# Mobility of a silicon fin sidewall with unscreened Coulomb scattering

**Question.** I model the electrons at one sidewall of a silicon fin as a two-dimensional sheet at 300 K. How do I get their mobility from the Kubo–Greenwood formula, and how much does it change if the energy exponent of the relaxation time is 0.9 instead of 1? My data are:

- electron sheet density $n$ = 3 × 10¹² cm$^{-2}$, all in one parabolic subband
- assumed isotropic effective mass $m$ = 0.19 $m_e$ and assumed valley degeneracy $g_v$ = 2
- assumed density of fixed, singly charged centres $N_I$ = 5 × 10¹¹ cm$^{-2}$, placed at random in the plane of the sheet
- relative permittivity 11.7 (silicon at 300 K, compiled value, Ioffe Institute), assumed to hold throughout the surroundings

For the second exponent, which is also assumed, keep the relaxation time at $E=kT$ unchanged.

---

**Answer.** The plan is to find $\tau(E)$, average it over the subband, and then fix the Fermi level from $n$. Here $e>0$ is the elementary charge, $E$ is measured from the subband bottom, and $\varepsilon$ is the full permittivity. The sheet has zero thickness, its in-plane motion is unconfined, and the electric field is weak and uniform.

## 1. Relaxation time

The two-dimensional Fourier transform of the Coulomb energy $e^2/(4\pi\varepsilon\rho)$ has magnitude

$$V(q)=\frac{e^2}{2\varepsilon q},\qquad q=2k\sin\frac{\theta}{2}.$$

Take elastic scattering in the Born approximation, with independent centres and no change of spin or valley. The golden rule, weighted by the momentum loss $1-\cos\theta$, gives

$$\frac1\tau=\frac{N_I m}{2\pi\hbar^3}\int_0^{2\pi}V(q)^2(1-\cos\theta)\,d\theta .$$

Since $q^2=2k^2(1-\cos\theta)$, the integrand is the constant $e^4/(8\varepsilon^2k^2)$. With $k^2=2mE/\hbar^2$,

$$\tau(E)=\frac{16\,\varepsilon^2\hbar E}{N_I e^4}=\tau_0\,\frac{E}{kT},\qquad \tau_0=\frac{16\,\varepsilon^2\hbar kT}{N_I e^4}.$$

So this model has exponent $r=1$. The unit of $\tau_0$ is (F/m)$^2$ · J s · J / (m$^{-2}$ C$^4$) = s, because F J = C$^2$. With $\varepsilon$ = 1.04 × 10⁻¹⁰ F/m and $kT$ = 25.9 meV,

$\tau_0$ = 22.8 fs.

## 2. Mobility for a general exponent

Let $\tau=\tau_0(E/kT)^r$ with $r>-1$. For a field $\mathcal E$ along $x$, the linearised Boltzmann equation gives the change of occupation

$$f_1=e\mathcal E\,\tau v_x\frac{\partial f}{\partial E},$$

where $f$ is the Fermi function. The current density is $-e$ times the sum of $v_xf_1$ over states. The density of states per area, including spin, is $D=g_vm/(\pi\hbar^2)$, and the angular average of $v_x^2$ is $E/m$. The sheet conductivity is therefore

$$\sigma=\frac{e^2D}{m}\int_0^\infty E\,\tau(E)\left(-\frac{\partial f}{\partial E}\right)dE .$$

Set $x=E/kT$ and $\eta=E_F/kT$. Integration by parts gives

$$\int_0^\infty x^{r+1}\left(-\frac{\partial f}{\partial x}\right)dx=(r+1)\int_0^\infty x^r f\,dx=\Gamma(r+2)F_r(\eta).$$

The boundary terms vanish for $r>-1$, and the normalised Fermi–Dirac integral is

$$F_r(\eta)=\frac{1}{\Gamma(r+1)}\int_0^\infty\frac{x^r\,dx}{1+e^{x-\eta}} .$$

The density is $n=D\,kT\ln(1+e^\eta)$. Dividing $\sigma$ by $en$ gives

$$\boxed{\mu=\frac{e\tau_0}{m}\,\frac{\Gamma(r+2)\,F_r(\eta)}{\ln(1+e^\eta)}}$$

## 3. Fermi level

Inverting the density relation,

$$\eta=\ln\!\left(e^{\,n/(D\,kT)}-1\right).$$

Here $D\,kT$ = 4.10 × 10¹² cm$^{-2}$, so $n/(D\,kT)$ = 0.731 and $\eta$ = 0.0744. The Fermi level lies 1.92 meV above the subband bottom.

## 4. Numbers

The prefactor has the unit C s/kg = m$^2$/(V s):

$e\tau_0/m$ = 211 cm$^2$/(V s).

| Exponent $r$ | $F_r(\eta)$ | $\Gamma(r+2)F_r/\ln(1+e^\eta)$ | $\mu$ in cm$^2$/(V s) |
|---|---|---|---|
| 1 | 0.875 | 2.40 | **505** |
| 0.9 | 0.864 | 2.16 | **455** |

The model mobility for unscreened Coulomb scattering is thus 505 cm$^2$/(V s). Lowering the exponent to 0.9 at fixed $\tau_0$ reduces it by 9.85 %.

**Check in the dilute limit.** For $\eta\to-\infty$, both $F_r(\eta)$ and $\ln(1+e^\eta)$ approach $e^\eta$, so $\mu\to\Gamma(r+2)\,e\tau_0/m$. For $r=1$ the statistical factor tends to 2. At the given density it is larger, 2.40, because filling the subband moves the weight $-\partial f/\partial E$ to higher energies, where $\tau$ is longer.

The electron sheet density $n$ is varied in the plot of the model mobility for both exponents, with $T$ = 300 K, $N_I$ = 5 × 10¹¹ cm$^{-2}$ and all other inputs, hence also $\tau_0$, held fixed. Both curves rise as the subband fills, and the one for $r=1$ starts from its dilute limit of 421 cm$^2$/(V s). The curve for $r$ = 0.9 stays below it over the whole range shown.

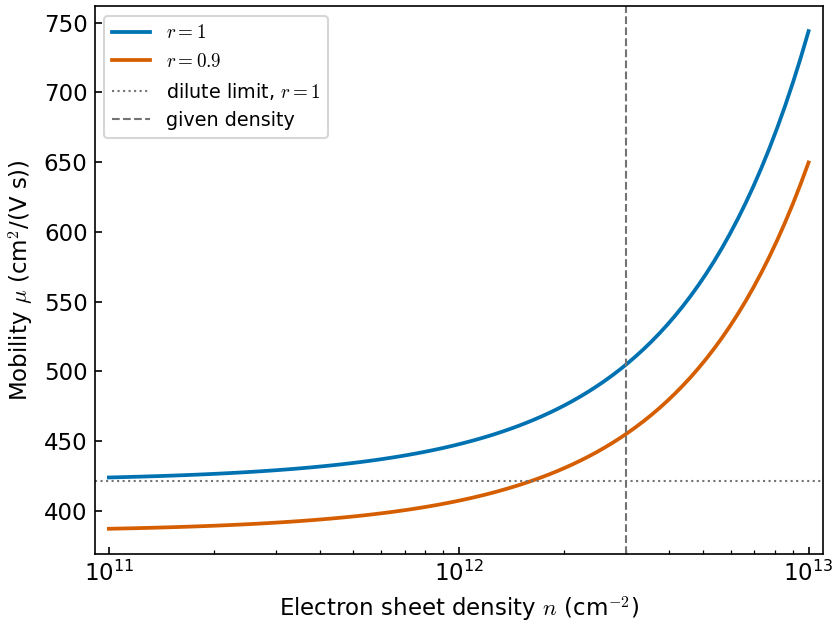

